The Levin–Stern criterion: limits and scaling

Conventions

Charge is in units of e, flux f in units of h/e, and the spin Hall conductance σ_sH in units of e/2π. Spin-up electrons form a gapped Abelian Hall state with charge vector t = (1,…,1) and a symmetric, invertible N×N integer matrix K with odd diagonal. Spin-down electrons form its time reverse, with matrix −K. Time reversal Θ sends ψ↑ to ψ↓ and ψ↓ to −ψ↑. Edge perturbations conserve charge and respect Θ, but may flip spin. An edge is protected if none of them gaps it without spontaneously breaking a symmetry.

A quasiparticle is an integer vector l with charge l·K⁻¹t. It is made of whole electrons when l is K times an integer vector. If e* is the smallest positive charge, Λ = K⁻¹t/e* is an integer vector with coprime entries, and KΛ = t/e* makes 1/e* an integer. Since σ_sH = t·K⁻¹t,

n = σ_sH/e* = t·Λ

is an integer. The criterion says that the edge is protected if and only if n is odd.

Odd n: threading flux

Flux f through a long cylinder brings the vector ft to one edge for spin up, and −ft for spin down. The smallest trivial flux, which moves whole electrons, is f = 1/e*. It acts on that edge as a unitary operator O that adds Λ spin-up electrons and removes Λ spin-down ones. Each spin flip contributes a minus sign under time reversal, so ΘOΘ⁻¹ = (−1)ⁿO†.

Start from a nondegenerate edge state and thread ±1/(2e*). The two fluxes are gauge equivalent, and the resulting states obey |−⟩ = Θ|+⟩ and |+⟩ = O|−⟩. Applying Θ to the second relation gives

Θ²|+⟩ = (−1)ⁿ|+⟩.

For odd n the edge has become a Kramers doublet, which no allowed perturbation splits. We take as a premise that a long, symmetrically gapped edge is insensitive to flux. Such an edge cannot turn from a singlet into a doublet, so odd n implies protection.

Even n: building the gap

Let (a,b) label the operator that adds the integer vectors a and b of spin-up and spin-down electrons. By Haldane's null-vector criterion, strong cosine terms for N independent vectors gap the edge if every pair, including a vector with itself, obeys a·Ka′ = b·Kb′. The ground state is unique if they generate all integer vectors in their span.

Divide Λ − (n,0,…,0) by the greatest common divisor of its entries, which is odd, and call the result l₁. Then t·l₁ = 0 and l₁ ≡ Λ modulo 2. Extend l₁ to a basis l₁,…,l_(N−1) of the integer vectors orthogonal to t, and choose

w = ((l₁+Λ)/2, (l₁−Λ)/2),
w′ = ((l₁−Λ)/2, (l₁+Λ)/2),
(l_j, l_j) for j = 2,…,N−1.

These are neutral, and they are null because Λ·Kl_j = t·l_j/e* = 0. Subtracting a multiple of w from any integer vector in their span leaves some (l,l), which they generate because w + w′ = (l₁,l₁). With suitable phases, Θ exchanges the first two operators and fixes the rest. The unique ground state is therefore symmetric, and the edge is unprotected.

K | σ_sH | e* | n | protected
(1) | 1 | 1 | 1 | yes
(3) | 1/3 | 1/3 | 1 | yes
2×2 identity | 2 | 1 | 2 | no
rows (3,2), (2,3) | 2/5 | 1/5 | 2 | no

Two HgTe edges: dimensional analysis

Model each HgTe quantum spin Hall edge as one noninteracting helical pair with linear dispersion and velocity v, leaving out bulk states. Two copies have K equal to the identity, and w, w′ scatter electrons between the copies. With Pauli matrices s for spin, τ for copy, and a uniform coupling m > 0,

H = ħvk s_z + m s_y τ_y.

The two terms anticommute, so the levels are ±ε_k with ε_k = √(ħ²v²k² + m²), each twofold.

On a ring of circumference L, choose the flux origin so that k = 2π(j + 1/2 + f)/L with integer j. At temperature T and zero chemical potential, the grand potential is

Ω(f) = −4k_BT Σ_k ln[2cosh(ε_k/2k_BT)],   (1)

with a smooth cutoff at large |k|. The response to half the trivial flux is D = Ω(1/2) − Ω(0). The energies ħv/L, m and k_BT form two ratios, so

D = D₀F(x,y),  D₀ = πħv/L,
x = L/ξ with ξ = ħv/m,  y = πk_BTL/ħv.

Also y/x = T/T*, where T* = m/πk_B.

Insert cosh u = Π_(r≥0) [1 + 4u²/((2r+1)²π²)] into (1). For each r, the product over k is proportional to cosh z_r + cos 2πf, where z_r = √(x² + (2r+1)²y²). Hence

F = (8y/π²) Σ_(r≥0) ln coth(z_r/2),   (2)

with ln coth(z/2) = 2 artanh e^(−z) = 2Σ e^(−pz)/p, summed over odd positive p.

Zero temperature

As y → 0 the sum over r becomes an integral, which gives modified Bessel functions K₁:

F(x,0) = (8x/π²) Σ_(p odd) K₁(px)/p.   (3)

Since K₁(u) → 1/u at small u, F(0,0) = 1. For x ≫ 1 the p = 1 term gives

F ≈ 4√(2x/π³) e^(−x) [1 + 3/(8x)].

The response of the even edge thus decays exponentially over the length ξ.

For an odd number of copies, Θ forces the matrix M in the coupling Σ M_ij ψ†_i↑ ψ_j↓ to be antisymmetric of odd size, so det M = 0. At least one pair stays massless and contributes D₀/2, which falls as 1/L. Two coupled copies drop below this value at F(x,0) = 1/2, that is at x = 0.999.

Short rings: x ≪ 1 and y ≪ 1

In (1) the momenta are k = πq/L, with even q at half flux and odd q at zero flux. Keep the four q = 0 states in full. The others have thermal corrections of order e^(−π²/y), and expanding their energies in m adds −(2x²/π²) Σ_(q≥1) (−1)^q/q to F. Therefore

F ≈ 1 − (4y/π²) ln[2cosh(πx/2y)] + (2 ln 2/π²)x².

For T ≪ T* this becomes

F ≈ 1 − 2x/π + (2 ln 2/π²)x².

The linear term is the energy −2m of two electrons filling the lower level at half flux. They form a nondegenerate state, as even n allows. For T ≫ T* the coupling enters at second order:

F ≈ 1 − (4 ln 2/π²)y − x²/(2y).

Hot rings: y ≫ 1 and y² ≫ x

Here z₀ and z₁ − z₀ are both large. The leading term of (2), with the first correction from each of the sums over p and r, is

F ≈ (16y/π²)[e^(−z₀) + e^(−3z₀)/3 + e^(−z₁)].

The decay length is L/z₀ = ħv/√(m² + π²k_B²T²), set by the coupling below T* and by temperature above it. For x ≫ y, z₁ − z₀ ≈ 4y²/x, so in long rings this regime crosses over to (3) near y = √x.

At x = 0 the bracket is e^(−y)[1 + (4/3)e^(−2y)], so temperature suppresses the response of a massless edge too. By (2), F(0,y) = 1/2 at y = 1.80.

For T ≫ T*, z₀ ≈ y + x²/(2y), so F(x,y)/F(0,y) ≈ exp(−x²/2y). The coupling then halves the response at L ≈ 2 ln 2 (T/T*)ξ, a length that grows linearly with temperature.

Numbers

Assume v = 5 × 10⁵ m/s and m = 0.5 meV. The results belong to this model of the two HgTe edges. The gap is 2m = 1 meV, with ξ = 658 nm and T* = 1.85 K. The table uses (3) for F(x,0), and (2) at T = 2 K for the last three columns.

L (nm) | x | D₀ (meV) | F(x,0) | y | F(0,y) | F(x,y)
300 | 0.456 | 3.45 | 0.739 | 0.494 | 0.861 | 0.728
1000 | 1.52 | 1.03 | 0.335 | 1.65 | 0.541 | 0.301
4000 | 6.08 | 0.258 | 0.00609 | 6.58 | 0.0148 | 0.00137

At zero temperature the coupled copies respond more strongly than one protected edge up to L = 657 nm. In the longest ring their response is smaller than that of one edge by a factor of 82. At 2 K the protected edge itself loses half its response at L = 1090 nm. An even edge with a suppressed response and an odd edge with nearly its full response therefore occur together for ξ ≪ L ≪ ħv/πk_BT, a window that requires T ≪ T*.

The responses of the odd and even edges separate widely beyond L ≈ ξ at 0.5 K, well below T*, whereas at 2 K both fall steeply as the ring grows. The curves show D/D₀ from (2) against L, namely F(0,y)/2 for one protected edge and F(x,y) for two coupled copies, with the same v and m = 0.5 meV.

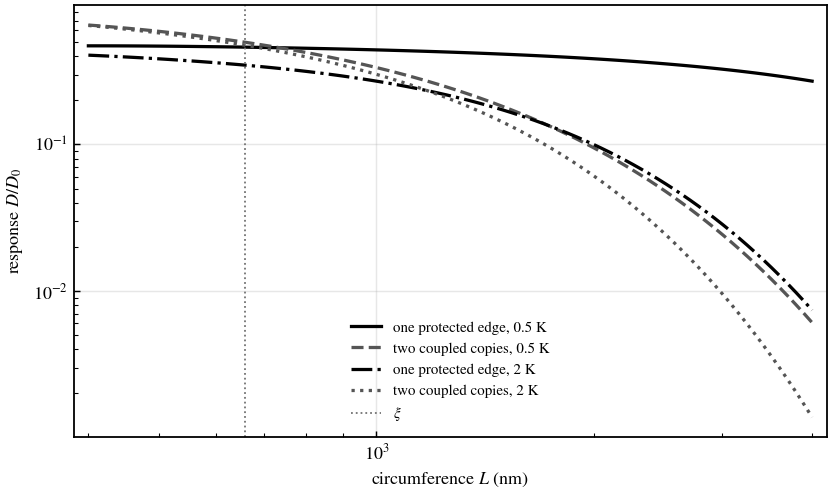

